Dear Ines,

The Urbach energy of your hydrogenated amorphous silicon film at 600 K contains two kinds of atomic displacement: thermal motion, and disorder frozen in during growth. How the two combine decides what the slope of the absorption edge says about the film. Below I set out the premises, then a derivation that is wrong, then the repair and the size of the error at your temperature.

## Premises and conventions

Below a reference photon energy $E_1$ the absorption coefficient follows

$$\alpha(E)=\alpha_1\exp\!\left(\frac{E-E_1}{E_0}\right),$$

where $E_0>0$ is the Urbach energy. A larger $E_0$ means a less steep edge.

For each atom $j$, let $d_j$ be the frozen displacement of its rest position from a reference site, and $u_j$ its momentary displacement from that rest position. Both are components along one axis. The total displacement is $U_j=d_j+u_j$. Angle brackets denote the thermal average, and an overbar denotes the average over atoms. The model has four premises.

1. The Urbach energy is proportional to the total mean-square displacement, $E_0=K\,\overline{\langle U^2\rangle}$, with $K$ independent of temperature and of frozen disorder.
2. Each atom is a harmonic (Einstein) oscillator of mass $M$ and angular frequency $\omega$, the same for all atoms. Its Einstein temperature $\Theta$ is defined by $k\Theta=\hbar\omega$, with $k$ the Boltzmann constant.
3. The frozen displacements have mean square $\overline{d^2}=X u_0^2$, where $u_0^2=\hbar/(2M\omega)$ is the zero-point mean square. Thus $X$ is a pure number.
4. Your measuring temperature lies below the temperature at which the growth disorder changes. Hence $X$ keeps one value throughout the measurement.

The thermal mean square follows from premise 2. In the oscillator level $n$, the potential energy averages to half the total energy:

$$\tfrac12 M\omega^2\langle u^2\rangle_n=\tfrac12\hbar\omega\left(n+\tfrac12\right),
\qquad \langle u^2\rangle_n=u_0^2(2n+1).$$

Averaging over levels with Boltzmann weights replaces $n$ by

$$\bar n(T)=\frac{1}{\exp(\Theta/T)-1},$$

so that

$$\langle u^2\rangle=u_0^2\,C(T),\qquad C(T)=1+2\bar n(T)=\coth\frac{\Theta}{2T}.$$

The constant $K$ is expressed through a dimensionless edge parameter $s_0$. For $X=0$ the Urbach energy is $Ku_0^2C(T)$. When $T\gg\Theta$, $C$ approaches $2T/\Theta$, and $E_0$ becomes proportional to $T$. I define $s_0$ by writing this limit as $E_0\to kT/s_0$. Comparing the two forms gives

$$Ku_0^2=\frac{k\Theta}{2s_0}.$$

For numbers I use a model film with assumed parameters $\Theta=$ 400 K, $s_0=$ 0.9 and $X=$ 1.5. The widths below are therefore those of the model. At 600 K it has $C=$ 3.11.

## A wrong attempt: adding amplitudes

**This derivation is wrong, and so is its result.**

The thermal motion has root-mean-square amplitude $u_0\sqrt{C}$. The frozen disorder has root-mean-square amplitude $u_0\sqrt{X}$. An atom is displaced by both, so the attempt adds the amplitudes:

$$U_{\rm rms}=u_0\sqrt{C}+u_0\sqrt{X}.\qquad\textbf{(wrong)}$$

It then squares the sum and multiplies by $K$:

$$E_0^{\rm wrong}(T,X)=\frac{k\Theta}{2s_0}\left(\sqrt{C(T)}+\sqrt{X}\right)^2.\qquad\textbf{(wrong)}$$

For the model film at 600 K this gives 171 meV.

The formula passes two tests. Its dimension is that of an energy, and at $X=0$ it reduces to the thermal expression that defined $s_0$. Neither test can reveal the fault, because the fault concerns the combination of two nonzero contributions.

## The symptom

Describe the same frozen disorder as the sum of two parts, $d_j=d_j^{(1)}+d_j^{(2)}$. Let each part have zero mean over the atoms and mean square $Xu_0^2/2$, and let the two be uncorrelated. One example is a part that takes the values $\pm u_0\sqrt{X/2}$, with all four sign combinations equally frequent. The mean square of the sum is

$$\tfrac14\left[4\,\frac{X}{2}+0+0+4\,\frac{X}{2}\right]u_0^2=Xu_0^2.$$

No atom has moved. The film is the same, and its absorption edge must be the same.

The amplitude rule gives another answer. The two frozen parts now contribute $2\sqrt{X/2}=\sqrt{2X}$ instead of $\sqrt X$. With $N$ equal, uncorrelated parts the contribution is $N\sqrt{X/N}=\sqrt{NX}$, and the predicted width becomes

$$\frac{k\Theta}{2s_0}\left(\sqrt{C}+\sqrt{NX}\right)^2.$$

For the model film at 600 K:

| Number of parts $N$ | Width from the amplitude rule (wrong), meV |
|---:|---:|
| 1 | 171 |
| 2 | 234 |
| 4 | 340 |

The width grows without bound as $N$ increases, although $N$ belongs to the description and not to the film. A rule with this property cannot give a width. Adding mean squares passes the same test, since $N\times X/N=X$ for every $N$.

## The faulty line

The fault is the line that adds $u_0\sqrt C$ and $u_0\sqrt X$. Displacements do add, atom by atom and moment by moment: $U_j=d_j+u_j$ is correct. Root-mean-square values do not inherit this addition. To see what the line assumes, define the correlation coefficient

$$r=\frac{\overline{d\,\langle u\rangle}}{\sqrt{\overline{d^2}}\,\sqrt{\langle u^2\rangle}}.$$

Squaring $d+u$ and averaging then gives

$$\overline{\langle U^2\rangle}=u_0^2\left(C+X+2r\sqrt{CX}\right).$$

The amplitude rule is the case $r=1$. It would require the thermal displacement of every atom to be, at every moment, the same positive multiple of its frozen displacement. An atom whose rest position is shifted to the right would then have to stay to the right of that rest position. A harmonic oscillator does not do this: it spends equal times on the two sides, so $\langle u_j\rangle=0$ and $r=0$.

## The mended derivation

Start from the displacement of one atom and square before averaging:

$$\langle U_j^2\rangle=d_j^2+2d_j\langle u_j\rangle+\langle u_j^2\rangle.$$

The frozen displacement $d_j$ is constant during the thermal average, which is why it stands outside the brackets. The harmonic well is symmetric about its own minimum, so $\langle u_j\rangle=0$ and the middle term vanishes for each atom separately. No assumption about the distribution of the $d_j$ is needed for this.

Averaging over the atoms, with the same frequency for all of them, gives

$$\overline{\langle U^2\rangle}=\overline{d^2}+\langle u^2\rangle
=u_0^2\left[X+1+2\bar n(T)\right].$$

Multiplying by $K$ and inserting $Ku_0^2=k\Theta/(2s_0)$ yields

$$\boxed{E_0(T,X)=\frac{k\Theta}{s_0}\left[\frac{1+X}{2}+\frac{1}{\exp(\Theta/T)-1}\right]}$$

The three contributions in the bracket are zero-point motion, $1/2$; frozen disorder, $X/2$; and thermally excited motion, $\bar n$. As $T\to0$ the last one vanishes, and the width tends to $k\Theta(1+X)/(2s_0)$.

For the model film at 600 K the result is $E_0=$ 88.3 meV.

## What equivalence means

The width depends on temperature and frozen disorder through the single sum

$$S=X+C(T).$$

Two states of the model with equal $S$ have equal Urbach energies, however $S$ is divided between frozen and thermal displacement. An increase of $X$ by $\Delta X$ broadens the edge as much as an increase of $\bar n$ by $\Delta X/2$. This is the equivalence of structural and thermal disorder.

It can be expressed as a temperature. Let $T^*$ be the temperature at which a model network with $X=0$, and with the same $\Theta$ and $s_0$, has the width of your film. Then $\coth(\Theta/2T^*)=S$. Writing the hyperbolic cotangent in exponentials and solving gives

$$T^*=\frac{\Theta}{\ln\dfrac{S+1}{S-1}}.$$

The logarithm is defined because $C>1$ for $T>0$, and hence $S>1$. For the model film measured at 600 K, $T^*=$ 907 K. This number labels the total displacement. It is not a temperature to which the film is heated, so premise 4 remains in force at the actual measuring temperature.

## The size of the error at your temperature

Subtracting the boxed result from the wrong one leaves the spurious cross term:

$$E_0^{\rm wrong}-E_0=\frac{k\Theta}{s_0}\sqrt{X\,C(T)}.$$

At 600 K it amounts to 82.7 meV, or 93.7 percent of the correct width.

The table follows the error into other quantities. The absorption ratio is taken at 0.3 eV below $E_1$, with the same $E_1$ and $\alpha_1$ in both columns. In the right-hand column, $S$ stands for the squared sum of amplitudes.

| Model film at 600 K | Mean squares added | Amplitudes added (wrong) |
|---|---:|---:|
| $S$ | 4.61 | 8.93 |
| Urbach energy, meV | 88.3 | 171 |
| Equivalent temperature $T^*$, K | 907 | 1780 |
| $\alpha/\alpha_1$ | 0.0334 | 0.173 |

The slip thus overstates the absorption at that photon energy by a factor of 5.17.

The relative error has an upper bound. It equals

$$\frac{2\sqrt{XC}}{X+C}=1-\frac{(\sqrt C-\sqrt X)^2}{X+C}\le 1,$$

so the slip at most doubles the width. It does so when $C(T)=X$, that is, when frozen and thermal mean squares are equal. In the model film this happens at 249 K. Your measurement lies above that temperature. On further heating at fixed $X$, the relative error falls while the absolute error, proportional to $\sqrt{C}$, rises.

## Reading the disorder from your edge

You will use the formula in the other direction, to obtain $X$ from a width. The boxed result gives

$$X=\frac{2s_0E_0}{k\Theta}-C(T).$$

The wrong rule, solved for $X$, gives instead

$$X^{\rm wrong}=\left(\sqrt{\frac{2s_0E_0}{k\Theta}}-\sqrt{C(T)}\right)^2.$$

Take the model width of 88.3 meV at 600 K as the reading. The first formula returns the assumed $X=$ 1.5. The second returns 0.147, which is 9.81 percent of the disorder present. An error that enlarges a predicted width therefore makes a film look better ordered when the width is the input.

A second temperature supplies $s_0$ if $\Theta$ is known. Measure the same film at $T_1=$ 300 K and $T_2=$ 600 K. Premise 4 gives both widths the same $X$, which cancels in their difference:

$$E_0(T_2)-E_0(T_1)=\frac{k\Theta}{s_0}\left[\bar n(T_2)-\bar n(T_1)\right].$$

In the model film the width rises from 61.6 meV to 88.3 meV, a step of 26.7 meV. Dividing $k\Theta[\bar n(T_2)-\bar n(T_1)]$ by this step returns $s_0=$ 0.900. Either width then yields $X$.

The amplitude rule predicts a step of 48.0 meV for the same film. Its derivative shows why:

$$\frac{\partial E_0^{\rm wrong}}{\partial T}=\left(1+\sqrt{\frac{X}{C}}\right)\frac{\partial E_0}{\partial T}.$$

Under the wrong rule, frozen disorder steepens the temperature dependence. Under the correct one it shifts the whole curve $E_0(T)$ upward by $k\Theta X/(2s_0)$, which is 28.7 meV here, and leaves its shape unchanged.

Frozen disorder shifts the curve under the correct rule and steepens it under the wrong one, as the figure shows by plotting the full Urbach energy against temperature, with $\Theta=$ 400 K and $s_0=$ 0.9 held fixed. With mean squares added, the curves for $X=0$ and $X=$ 1.5 keep the same vertical separation at every temperature. With amplitudes added, the curve for $X=$ 1.5 lies higher and draws away from both as the film warms.

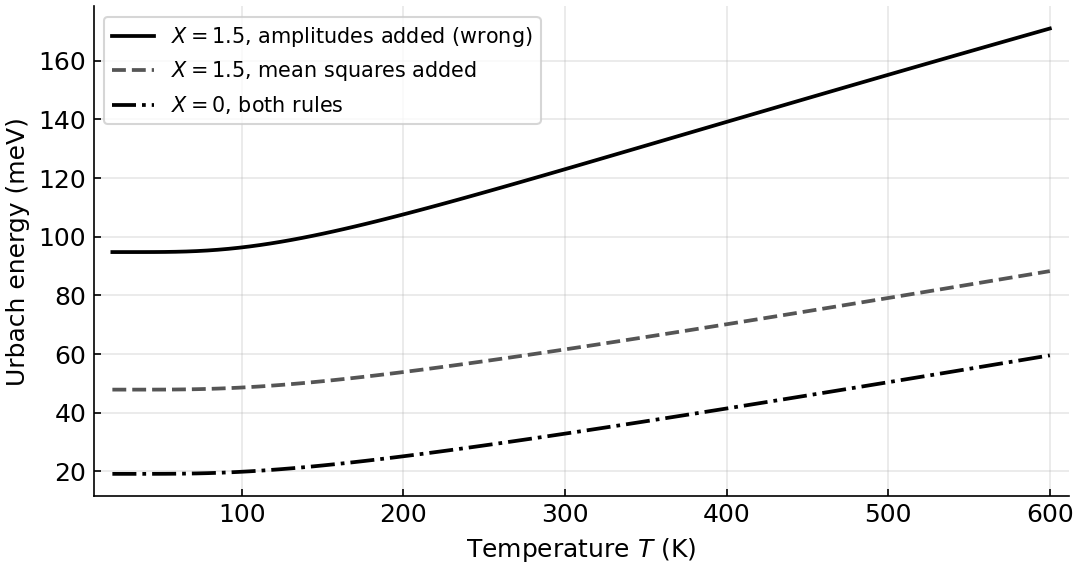

This gives you a test with two films that share $\Theta$ and $s_0$ but differ in frozen disorder. Plot both Urbach energies against temperature, below the temperature at which either film's growth disorder changes. If the premises hold, the curves are parallel, and their vertical separation is $k\Theta\,\Delta X/(2s_0)$, where $\Delta X$ is the difference in frozen disorder.

Yours,

Tomas